Frame-rate ceiling of a column-parallel single-slope sensor

Statement

An image sensor has R rows, read one at a time. Each column has a comparator and a counter, and all columns share one ramp generator and one clock of frequency f. The counters take k counts per clock period, with k = 1 for single-edge and k = 2 for double-edge counting. Each row is converted twice, its reset level with an n-bit ramp and its signal level with an N-bit ramp, where n < N. Each row also needs a settling overhead t₀ > 0. Under premises P1 to P5 below, the sustained frame rate F obeys

F ≤ F_max = 1 / ( R [ (2^N + 2^n)/(k f) + t₀ ] ).   (1)

For a double-edge-counting sensor the counting time per row is therefore (2^N + 2^n)/(2f). The number of columns does not enter, because all columns use the same ramp at the same time. The ceiling is reached when ramps and overhead follow one another without waiting.

Premises and conventions

P1. Clock. The counting edges are equally spaced by τ = 1/(k f); for k = 2 the clock has equal high and low times. The interval between two successive counting edges is called a slot. A comparator decision takes up one slot and is registered at its closing edge.

P2. Conversion. Voltages are measured from the starting level of the ramp, positive in the direction of the sweep. The input v is non-negative and constant during a conversion. The comparator, free of noise and delay, reports whether v ≥ u, where u is the shared reference. With a voltage step Δ, a b-bit conversion returns

c = min( ⌊v/Δ⌋, 2^b ),   (2)

where ⌊x⌋ is the largest integer not above x. The values 0 to 2^b − 1 are the in-range codes, and the value 2^b flags an input over range.

P3. Fixed sweep. The course of the reference is fixed in advance and does not depend on the inputs. No conversion is stopped early.

P4. No overlap. A slot serves at most one conversion of one row. The overhead t₀ comprises row selection, settling of the column, charge transfer and return of the ramp. It overlaps neither a slot used for a decision nor the overhead of another row. Finished codes are sent out from a line memory without delaying the next row.

P5. Rate. F is the long-time limit of the number of complete frames divided by the elapsed time. Every frame contains all R rows.

First derivation: following the ramp and the row schedule

This route finds the duration of each ramp from its slope and then adds up the events in time order.

Let a ramp start on a counting edge, at time t = 0, and rise linearly as u(t) = s t. For one count to stand for one step Δ, the ramp must rise by Δ in each slot, so that

s = Δ/τ = k f Δ.

At the j-th edge after the start the reference equals jΔ. The counter advances at that edge if v ≥ jΔ. After edges j = 1 to 2^b it holds the number of these integers that do not exceed v/Δ, which is the code (2). The last decision, which separates the highest in-range code from the over-range flag, is taken at u = 2^b Δ. By P3 the ramp runs to this level whatever the inputs are, and it lasts

2^b Δ/s = 2^b τ.   (3)

The step Δ cancels. The reset ramp lasts 2^n τ and the signal ramp lasts 2^N τ.

Number the row readings i = 0, 1, 2, … consecutively through all frames. Let p(i) be the starting time of the reset ramp of reading i, and q(i) that of its signal ramp. Split the overhead as t₀ = t₁ + t₂, where t₁ is needed between the two ramps of a row and t₂ between the signal ramp and the next reset ramp. By (3) and P4,

q(i) ≥ p(i) + 2^n τ + t₁,

p(i+1) ≥ q(i) + 2^N τ + t₂.

Add the two inequalities, and let w(i) ≥ 0 be the total time by which their left sides exceed their right sides. This waiting time includes any pause between frames. The time q(i) drops out, leaving

p(i+1) − p(i) = T + w(i),   with   T = (2^N + 2^n) τ + t₀.   (4)

Sum (4) over the mR readings of m frames. The left side telescopes:

p(mR) − p(0) = m R T + Σ w(i).

Divide by m and let m grow. With ⟨w⟩ the long-run mean wait per row, P5 gives

F = 1 / ( R [ T + ⟨w⟩ ] ).   (5)

Since ⟨w⟩ ≥ 0, the rate is at most 1/(R T). Substituting τ = 1/(k f) in T gives (1).

The same schedule shows when equality is possible. Ramps start and end on counting edges, so each gap between ramps is a whole number of slots. The shortest allowed gaps are ⌈t₁/τ⌉ and ⌈t₂/τ⌉ slots, where ⌈x⌉ is the smallest integer not below x. Starting every ramp on the first allowed edge gives the shortest row period,

T* = τ ( 2^N + 2^n + ⌈t₁/τ⌉ + ⌈t₂/τ⌉ ).   (6)

Each rounding adds less than one slot, so T ≤ T* < T + 2τ. The ceiling (1) is attained when t₁ and t₂ are whole multiples of τ.

Second derivation: counting the decisions

This route uses no ramp slope and no order of events. It compares the number of decisions that the codes require with the number that the clock can supply.

Demand. Suppose a b-bit conversion uses L decisions, taken against reference levels u₁, u₂, …, u_L in any order. By P3 these levels are the same for every input. They cut the voltage axis into at most L + 1 intervals. Two inputs in the same interval lie on the same side of every level, so they produce the same sequence of comparator answers and receive the same code. The conversion can therefore return at most L + 1 different results.

By P2 it must be able to return 2^b + 1 results, namely 2^b codes and the over-range flag. Hence

L + 1 ≥ 2^b + 1,   that is,   L ≥ 2^b.   (7)

By P4 the reset and signal conversions share no slot, and neither do different rows. A set of m frames thus requires at least m R (2^N + 2^n) slots.

Supply. Take a time window of length W that contains m complete frames together with their overhead. The overheads do not overlap one another, so they cover a total time m R t₀, however they are distributed. The slots used for decisions lie in the remaining time W − m R t₀. They are disjoint and each has length 1/(k f), so there are at most k f (W − m R t₀) of them.

Balance. The demand cannot exceed the supply:

m R (2^N + 2^n) ≤ k f (W − m R t₀).

Divide by W and let the window grow, so that m/W tends to F:

F R (2^N + 2^n) ≤ k f (1 − F R t₀).   (8)

The left side is the least number of decisions that each column needs per unit time. The right side is the rate of counting edges multiplied by the fraction of time left free by the overhead. Collecting the terms in F gives

F R [ 2^N + 2^n + k f t₀ ] ≤ k f.

Division by the positive factor R [ 2^N + 2^n + k f t₀ ] gives (1).

What each route assumes

Both routes use the equally spaced edges of P1, the separation of counting and overhead in P4, and the long-time rate of P5.

The first route also assumes a linear ramp that rises by one step per slot, a definite order of the two conversions, and an overhead split into two gaps. It uses P3 to give every ramp its full length. In return it constructs a schedule: (5) gives the rate for any mean wait, and (6) gives the shortest row period and the condition for equality.

The second route takes from P2 the form of the comparator decision and the number of distinct results. It uses P3 to make the cuts of the voltage axis independent of the input. It needs neither equal steps nor a monotonic reference, and it allows any placement of the overhead. It therefore proves that bending the ramp or reordering its levels cannot raise the ceiling while the number of codes is kept. It constructs no schedule, so the attainment of the bound rests on the first route.

The over-range convention affects both routes in the same way. Without the flag, the first route stops each ramp at (2^b − 1)Δ, and the second requires L + 1 ≥ 2^b. Both then replace 2^N + 2^n in (1) by 2^N + 2^n − 2.

Consequences

Define the counting fraction of the row period as η = (2^N + 2^n) τ/T, which lies between 0 and 1. Differentiating (1) at fixed t₀ gives

d ln F_max / d ln f = η.

As f grows without bound, η tends to 0 and F_max tends to 1/(R t₀).

Going from double-edge to single-edge counting at the same f doubles the counting time and lengthens T by ηT, with η taken at k = 2. The gain from double-edge counting is therefore

F_max(k = 2) / F_max(k = 1) = 1 + η,   (9)

which is less than 2. Likewise, one more signal bit lengthens T by 2^N τ and divides the ceiling by 1 + 2^N τ/T, again less than 2.

A target rate F_t requires R F_t t₀ < 1. Solving (1) for the clock frequency then gives

f ≥ (2^N + 2^n) / ( k [ 1/(R F_t) − t₀ ] ).   (10)

The reset ramp also limits the signal range. Let the reset input v_r, which includes the fixed offset of the column, lie in 0 ≤ v_r < 2^n Δ. Let the signal input be v_r + v_s, with v_s ≥ 0. This sum stays in range for every such v_r if v_s ≤ (2^N − 2^n)Δ. The difference of the two codes is then

D = ⌊(v_r + v_s)/Δ⌋ − ⌊v_r/Δ⌋.

Each floor lowers its argument by an amount in the interval from 0 up to but excluding 1. Hence D differs from v_s/Δ by less than one count, whatever the column offset within the allowed range.

Worked example

Take a double-edge-counting sensor with f = 500 MHz and R = 2160 rows, so that τ = 1.0 ns. The assumed parameters of the model are N = 12, n = 9, Δ = 0.25 mV, t₁ = 800 ns and t₂ = 1200 ns. The results below belong to this model.

The ramp slope is 0.250 mV/ns. The signal ramp lasts 4096 ns, the reset ramp lasts 512 ns, and the overhead is t₀ = 2000 ns. The row period is T = 6608 ns and the frame time is 14.27 ms, so

F_max = 70.1 frames per second.

Both gaps are whole multiples of τ, so by (6) this rate is attained. The signal range available for every allowed reset input is 3584 steps.

The counting fraction is η = 0.697. Single-edge counting with the same clock gives 41.3 frames per second, and the gain (9) is 1.70. The limit for an arbitrarily fast clock is 231 frames per second.

Changing the signal resolution, with all other parameters kept, gives:

N | T (ns) | η | F_max (frames per second)
10 | 3536 | 0.434 | 131
11 | 4560 | 0.561 | 102
12 | 6608 | 0.697 | 70.1
13 | 10704 | 0.813 | 43.3
14 | 18896 | 0.894 | 24.5

A target of 60 frames per second allows 7716 ns per row. With N = 12, equation (10) requires a clock of at least 403 MHz for double-edge counting and 806 MHz for single-edge counting. At 500 MHz the model therefore meets the target with double-edge counting and misses it with single-edge counting. With double-edge counting and N = 13 it misses the target as well.

The plot below shows the ceiling (1) against the clock frequency on logarithmic axes for both counting modes, with R = 2160, N = 12, n = 9 and t₀ = 2000 ns held fixed. The slope of each curve is its counting fraction η: with a slow clock the ceiling is nearly proportional to f and double-edge counting nearly doubles it, while with a fast clock the overhead dominates and both curves approach 1/(R t₀) = 231 frames per second. The curves cross the target of 60 frames per second at 403 MHz for k = 2 and at 806 MHz for k = 1.

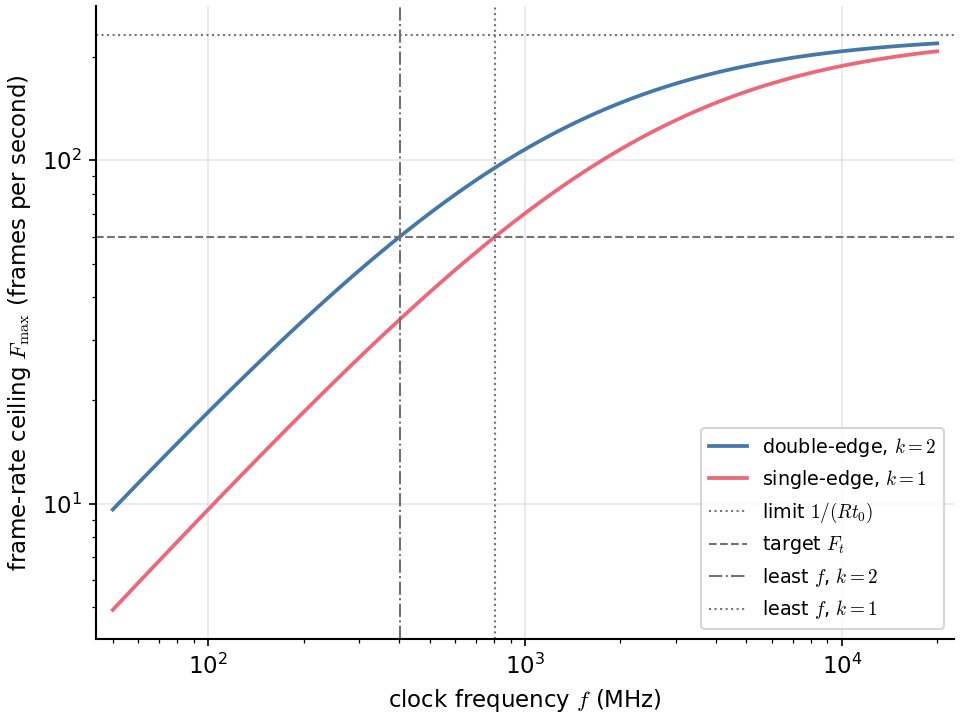

